## Worked problem: access resistance of a virtual gate in an AlN/GaN HEMT

### Statement

A millimetre-wave transistor has a thin AlN barrier on GaN, grown with the $c$ axis normal to the surface. A two-dimensional electron gas (2DEG) lies on the GaN side of the interface. During off-state stress, electrons pass from the gate to surface traps in the ungated access region beside the drain edge of the gate. The strip that they charge is called the virtual gate. After the transistor is switched on, these electrons are still trapped, and the channel beneath them is partly depleted.

**Geometry and terminal data**

- length of the virtual gate along the current: $L_v =$ 50 nm
- width across the current: $W =$ 0.1 mm
- thickness of the AlN barrier: $d =$ 4 nm
- on-resistance before stress, at small drain voltage: $R_0 =$ 5 Ω

**Model parameters, all assumed**

- 2DEG sheet density before stress: $n_s =$ 2 × 10¹³ $\text{cm}^{-2}$
- electron mobility: $\mu =$ 1200 $\text{cm}^2/(\text{V s})$
- sheet density of the added surface electrons: $n_t =$ 1.5 × 10¹³ $\text{cm}^{-2}$
- half-range of the trapped density in part (d): $\delta =$ 4 × 10¹² $\text{cm}^{-2}$
- emission time of the traps in part (e): $\tau =$ 1 ms

**Material value**

- static dielectric constant of AlN along $c$: $\varepsilon_r =$ 9.21 (compiled value, Feneberg 2013)

**Questions**

(a) Derive the resistance $\Delta R$ that the trapped electrons add, and evaluate the on-resistance just after switching.

(b) By how much does the trapped charge change the field and the voltage across the barrier?

(c) Which uniform trapped density would raise the on-resistance to 1.5 times $R_0$?

(d) The same number of electrons is now distributed unevenly: the trapped density falls linearly from $n_t+\delta$ at the gate end of the strip to $n_t-\delta$ at the drain end. Find the new $\Delta R$.

(e) The traps empty by first-order emission with time constant $\tau$, without recapture. Starting from the uniform density of part (a), how long does $\Delta R$ take to fall to half its initial value? Repeat for the density found in part (c).

### Conventions and premises

The elementary charge $q$ is positive, so an electron carries $-q$. The coordinate $z$ points from the GaN towards the surface, and $x$ runs along the channel from the gate end of the strip, at $x=0$, to the drain end, at $x=L_v$. The density $n_t$ counts the electrons added to the surface by the stress, beyond those present in the fresh device.

The model rests on these premises:

1. Each vertical column of the strip is treated as one-dimensional. A trapped density at $x$ therefore acts on the 2DEG at the same $x$.
2. The vertical field vanishes deep in the GaN and above the surface, before and after stress. No electrode lies over the strip.
3. All fixed charges keep their values during stress. These include the polarisation charges and the ionised donors. The interior of the barrier holds no charge.
4. The mobility is the same at all 2DEG densities considered, and the drain voltage is small enough to leave these densities unchanged.
5. The resistance of the transistor outside the strip does not change.

### Solution

**(a) Density and added resistance**

*Electrostatics.* Write $\varepsilon=\varepsilon_r\varepsilon_0$ for the barrier, and let $E$ be the $z$ component of the field within it. The permanent polarisation enters through fixed sheet charges, while $\varepsilon$ describes the linear dielectric response. Let $qN_1$ be the total fixed charge per area at and below the AlN/GaN interface, and $qN_2$ the fixed charge per area at the surface. Both $N_1$ and $N_2$ may have either sign. The 2DEG density after stress is $n$.

Apply Gauss's law to a box that reaches from the field-free GaN into the barrier. It contains $N_1$ and the 2DEG:

$$
\varepsilon E = q(N_1-n).
$$

A second box reaches from the barrier to the field-free space above the surface. It contains $N_2$ and the trapped electrons:

$$
-\varepsilon E = q(N_2-n_t).
$$

Adding the two equations removes the barrier field:

$$
n=N_1+N_2-n_t .
$$

For the fresh device $n_t=0$ and $n=n_s$, so $N_1+N_2=n_s$. Hence

$$
n=n_s-n_t,\qquad 0\le n_t<n_s .
$$

Each added surface electron removes one electron from the 2DEG beneath it. The barrier thickness and the dielectric constant do not enter this balance.

*Transport.* Let $V$ be the electron electrochemical potential energy divided by $-q$. Its gradient drives both drift and diffusion. For a current of magnitude $I$, the magnitude of the voltage drop over a length $dx$ is

$$
|dV|=\frac{I\,dx}{q\mu W n(x)} .
$$

The current is the same through each cross-section, so the strip has the resistance

$$
R_{\text{strip}}=\frac{1}{q\mu W}\int_0^{L_v}\frac{dx}{n(x)} .
$$

With uniform trapping, the density is $n_s$ before stress and $n_s-n_t$ after it. The added resistance is the difference:

$$
\Delta R=\frac{L_v}{q\mu W}\left(\frac{1}{n_s-n_t}-\frac{1}{n_s}\right)
=\frac{L_v\,n_t}{q\mu W\,n_s(n_s-n_t)} .
$$

It is useful to separate the fresh resistance of the strip from the filling fraction $f=n_t/n_s$:

$$
R_v=\frac{L_v}{q\mu W n_s},\qquad
\Delta R=R_v\,\frac{f}{1-f} .
$$

As $f$ approaches 1 from below, the denominator tends to zero and $\Delta R$ diverges.

*Units.* The product $q\mu n_s$ has the units

$$
\text{C}\cdot\frac{\text{cm}^2}{\text{V s}}\cdot\frac{1}{\text{cm}^2}
=\frac{\text{A}}{\text{V}}=\Omega^{-1}.
$$

Its inverse is the sheet resistance, and the ratio $L_v/W$ is a pure number.

*Values.* The fresh sheet resistance is $1/(q\mu n_s)=$ 260 Ω per square. The strip has the length-to-width ratio $L_v/W =$ 5.00 × 10⁻⁴. Their product is the fresh strip resistance, $R_v=$ 0.130 Ω.

The filling fraction is $f=$ 0.750, and the remaining 2DEG density is $n_s-n_t=$ 5.00 × 10¹² $\text{cm}^{-2}$. The factor $f/(1-f)$ equals 3. Therefore

- added resistance: $\Delta R=$ 0.390 Ω
- on-resistance just after switching: $R_0+\Delta R=$ 5.39 Ω
- relative increase: $\Delta R/R_0=$ 7.80 %

The fresh strip supplies 2.60 % of $R_0$. 

**(b) Field and voltage across the barrier**

The second Gauss equation gives $E=q(n_t-N_2)/\varepsilon$. Subtracting the value at $n_t=0$ leaves the change caused by trapping:

$$
\Delta E=\frac{q n_t}{\varepsilon_r\varepsilon_0}.
$$

It is positive, so the added field points from the interface towards the negatively charged surface. The change in surface potential relative to the interface is

$$
\Delta(\phi_{\text{surface}}-\phi_{\text{interface}})
=-\int_0^d\Delta E\,dz
=-\frac{q n_t d}{\varepsilon_r\varepsilon_0}.
$$

In units, $\text{C m}^{-2}$ divided by $\text{F m}^{-1}$ gives $\text{V m}^{-1}$, and multiplication by a thickness gives volts. The field changes by 0.295 V/nm. Over 4 nm of AlN, the surface potential falls by 1.18 V relative to the interface. The electron potential energy at the surface rises by 1.18 eV relative to the interface.

The thickness thus sets the voltage associated with a given trapped density, whereas the number of 2DEG electrons removed follows from charge balance alone.

**(c) Trapped density for a specified on-resistance**

Let $r$ be the required ratio of stressed to fresh on-resistance. The condition is

$$
R_0+R_v\frac{f}{1-f}=rR_0 .
$$

Define the pure number

$$
\rho=\frac{(r-1)R_0}{R_v}.
$$

Then $f=\rho(1-f)$, which gives

$$
f=\frac{\rho}{1+\rho},\qquad
n_t=n_s\frac{\rho}{1+\rho},\qquad
n_s-n_t=\frac{n_s}{1+\rho}.
$$

For $r=$ 1.5, the strip must add 2.50 Ω. Dividing by $R_v$ gives $\rho=$ 19.2. The required filling fraction is $f=$ 0.9506, so

- trapped density: $n_t=$ 1.901 × 10¹³ $\text{cm}^{-2}$
- remaining 2DEG density: $n_s-n_t=$ 9.89 × 10¹¹ $\text{cm}^{-2}$

The sensitivity to the trapped density follows from the logarithmic derivative:

$$
\frac{d\ln\Delta R}{d\ln n_t}
=f\left(\frac1f+\frac1{1-f}\right)
=\frac{1}{1-f}.
$$

At the density of part (a), this factor is 4. At the density just found, it is 20.2. A small fractional change in $n_t$ is multiplied by this factor when it appears in $\Delta R$.

The trapped density $n_t$ is varied in the plot of $\Delta R$ for uniform trapping, with $L_v=$ 50 nm, $W=$ 0.1 mm, $\mu=$ 1200 $\text{cm}^2/(\text{V s})$ and $n_s=$ 2 × 10¹³ $\text{cm}^{-2}$ held fixed. The curve rises slowly up to the density of part (a) and then steeply, reaching the required 2.50 Ω at the density of part (c).

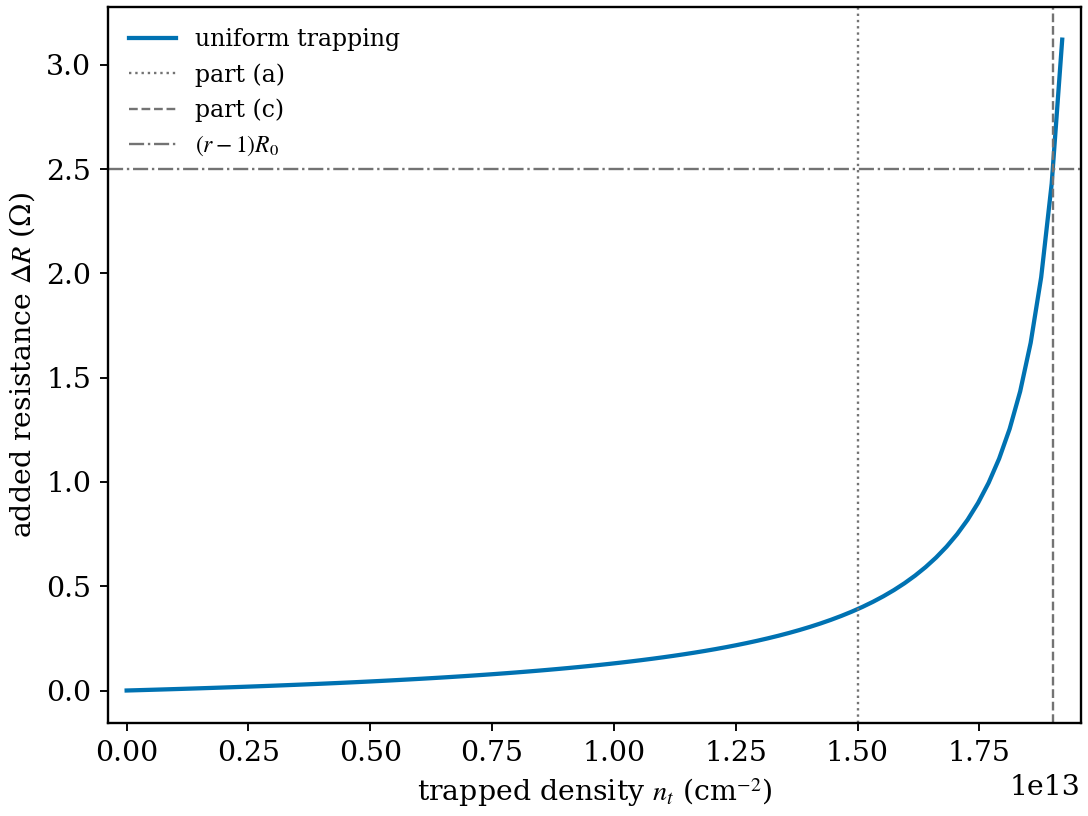

**(d) Uneven trapping with the same total charge**

The trapped density is now

$$
n_t(x)=n_t+\delta\left(1-\frac{2x}{L_v}\right).
$$

Its mean over the strip is $n_t$, so the total number of trapped electrons is unchanged. Let $\bar n=n_s-n_t$ be the mean remaining density. The local 2DEG density is

$$
n(x)=\bar n-\delta\left(1-\frac{2x}{L_v}\right),
$$

which is positive throughout the strip if $\delta<\bar n$. Substitute $s=1-2x/L_v$, so that $dx=-(L_v/2)\,ds$:

$$
\int_0^{L_v}\frac{dx}{n(x)}
=\frac{L_v}{2}\int_{-1}^{1}\frac{ds}{\bar n-\delta s}
=\frac{L_v}{2\delta}\ln\frac{\bar n+\delta}{\bar n-\delta}
=\frac{L_v}{\delta}\,\operatorname{artanh}\frac{\delta}{\bar n}.
$$

Subtracting the fresh strip resistance gives

$$
\Delta R_{\text{lin}}
=\frac{L_v}{q\mu W}\left(\frac1\delta\operatorname{artanh}\frac{\delta}{\bar n}-\frac1{n_s}\right).
$$

To compare this with uniform trapping, set $y=\delta/\bar n$. For $0<y<1$,

$$
\frac{\operatorname{artanh}y}{y}
=1+\frac{y^2}{3}+\frac{y^4}{5}+\cdots>1 .
$$

The stressed strip therefore has a larger resistance than a strip with the same mean density distributed uniformly. The resistance gained at the strongly depleted end exceeds the resistance saved at the other end.

Here $\bar n=$ 5.00 × 10¹² $\text{cm}^{-2}$ and $y=$ 0.800. The stressed strip resistance is multiplied by 1.37 relative to the uniform case. After subtraction of $R_v$, the added resistance is $\Delta R_{\text{lin}}=$ 0.584 Ω, compared with 0.390 Ω for uniform trapping.

As $\delta$ approaches $\bar n$, the inverse hyperbolic tangent diverges. The channel then loses its last electrons at the gate end, although the mean trapped density is still below $n_s$.

**(e) Recovery after switching**

First-order emission gives $n_t(t)=n_t(0)e^{-t/\tau}$. With $f_0=n_t(0)/n_s$, the added resistance becomes

$$
\Delta R(t)=R_v\frac{f_0e^{-t/\tau}}{1-f_0e^{-t/\tau}}
=\frac{R_v}{e^{t/\tau}/f_0-1}.
$$

At the half-time $t_{1/2}$, this must equal half of $R_vf_0/(1-f_0)$. Taking reciprocals,

$$
\frac{e^{t_{1/2}/\tau}}{f_0}-1=\frac{2(1-f_0)}{f_0}.
$$

Multiplication by $f_0$ gives $e^{t_{1/2}/\tau}=2-f_0$, and hence

$$
t_{1/2}=\tau\ln(2-f_0).
$$

For $0<f_0<1$, this is shorter than the time $\tau\ln2$ in which half of the trapped electrons are emitted. The two times coincide in the limit $f_0\to0$.

The results for $\tau=$ 1 ms are:

| Initial state | $f_0$ | Half-time of $\Delta R$ |
|---|---:|---:|
| Uniform density of part (a) | 0.750 | 0.223 ms |
| Density of part (c) | 0.951 | 0.0483 ms |

The same emission time produces different resistance half-times because the fractional decay rate of $\Delta R$ depends on the filling fraction $f_0e^{-t/\tau}$ at each instant. This rate is

$$
-\frac{d\ln\Delta R}{dt}
=\frac{1}{\tau\left(1-f_0e^{-t/\tau}\right)}.
$$

For the state of part (a), the initial rate is 4 times $1/\tau$. It decreases towards $1/\tau$ as the traps empty. If the first half-time were interpreted as that of a simple exponential, the inferred time constant would be $t_{1/2}/\ln2=$ 0.322 ms, rather than the emission time of 1 ms used in the model.

### Result

Under the stated premises, uniform surface trapping over a length $L_v$ adds

$$
\boxed{\Delta R=\frac{L_v\,n_t}{q\mu W\,n_s(n_s-n_t)}},\qquad 0\le n_t<n_s .
$$

For the model transistor, the virtual gate adds 0.390 Ω and raises the on-resistance from 5 Ω to 5.39 Ω.